# Two silent panels cannot clear the overlap term

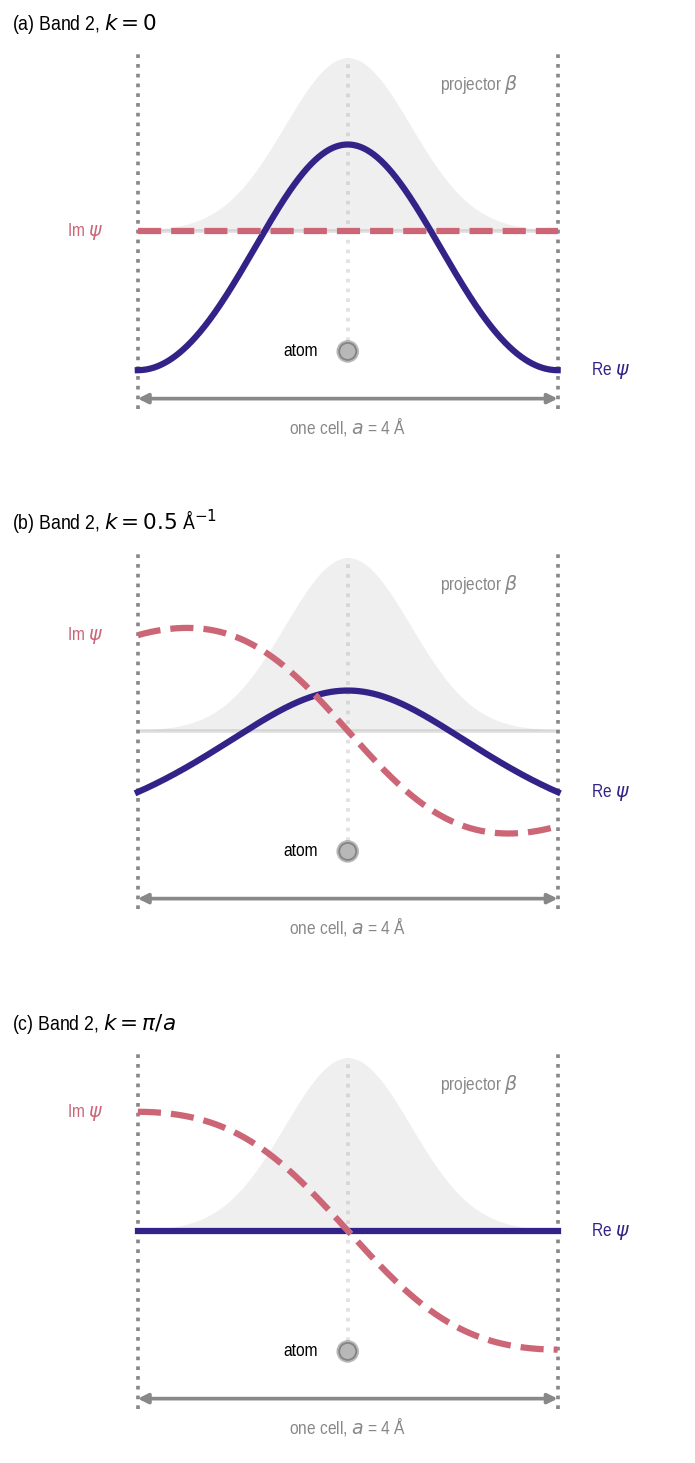

The manuscript concludes that the derivative of the overlap operator, $dS_k/dk$, can be left out of the band velocity, since its contribution vanishes for the states in (a) and (c). The vanishing is real, but the conclusion does not follow from it.

## Why the term vanishes at both ends

The Bloch phase varies across the projector $\beta$, so differentiating with respect to $k$ brings in the position $y$ measured from the atom. Two integrals then matter:

$$B=\int\beta\,\psi\,dy,\qquad X=\int\beta\,y\,\psi\,dy .$$

With the generalized norm set to one, the overlap term in the slope $d\varepsilon/dk$ is $2\varepsilon q\,\mathrm{Im}(B^*X)$, where $\varepsilon$ is the band energy and $q$ the strength of the projector term in $S$.

The grey projector is even about the atom. In (a) the only surviving curve is even too, so $X=0$ while $B$ remains. In (c) the surviving curve has the other parity, and the roles are exchanged: $B=0$ while $X$ remains. The product is lost each time, through a different factor.

The momentum part vanishes as well, because in each of these panels one of the two curves lies flat on the axis and $\psi$ carries no net momentum. A velocity formula with or without $dS_k/dk$ therefore gives the correct slope, zero, at both points. They cannot test the omission.

## What would be needed

Panel (b) can. Its solid curve supplies $B$, which is positive, and its dashed curve supplies $X$. Multiply the dashed curve by $y$ on each side of the atom: the two halves reinforce each other, and their common sign is the sign of $\mathrm{Im}(B^*X)$.

Even here the drawing cannot give the size of the omitted term, because that contains $\varepsilon$. Raising the potential everywhere by a constant $C$ changes $\varepsilon$ to $\varepsilon+C$ and the projector strength $D$ in the Hamiltonian to $D+Cq$, but leaves every curve as drawn. With the zero of energy placed at this very level, the omitted term would be zero; with the zero above the level, it would change sign. Only the combination $D-\varepsilon q$, which governs the complete projector correction, is unaffected.

I therefore ask for $\varepsilon$, $D$ and $q$ on a stated energy zero, and for a comparison with the numerical slope of the eigenvalue at a $k$ inside the zone. For the state in (b), from a one-dimensional model with 25 plane waves that represents no particular material, the comparison reads:

| Slope at $k=0.5$ Å⁻¹ | Original zero (eV Å) | Potential raised by 5 eV (eV Å) |
|---|---:|---:|
| Complete formula | −5.946 | −5.946 |
| Without $dS_k/dk$ | −5.669 | −5.341 |

The numerical slope is −5.946 eV Å. The omission should be withdrawn: its error depends on a constant that has no bearing on the electron's motion.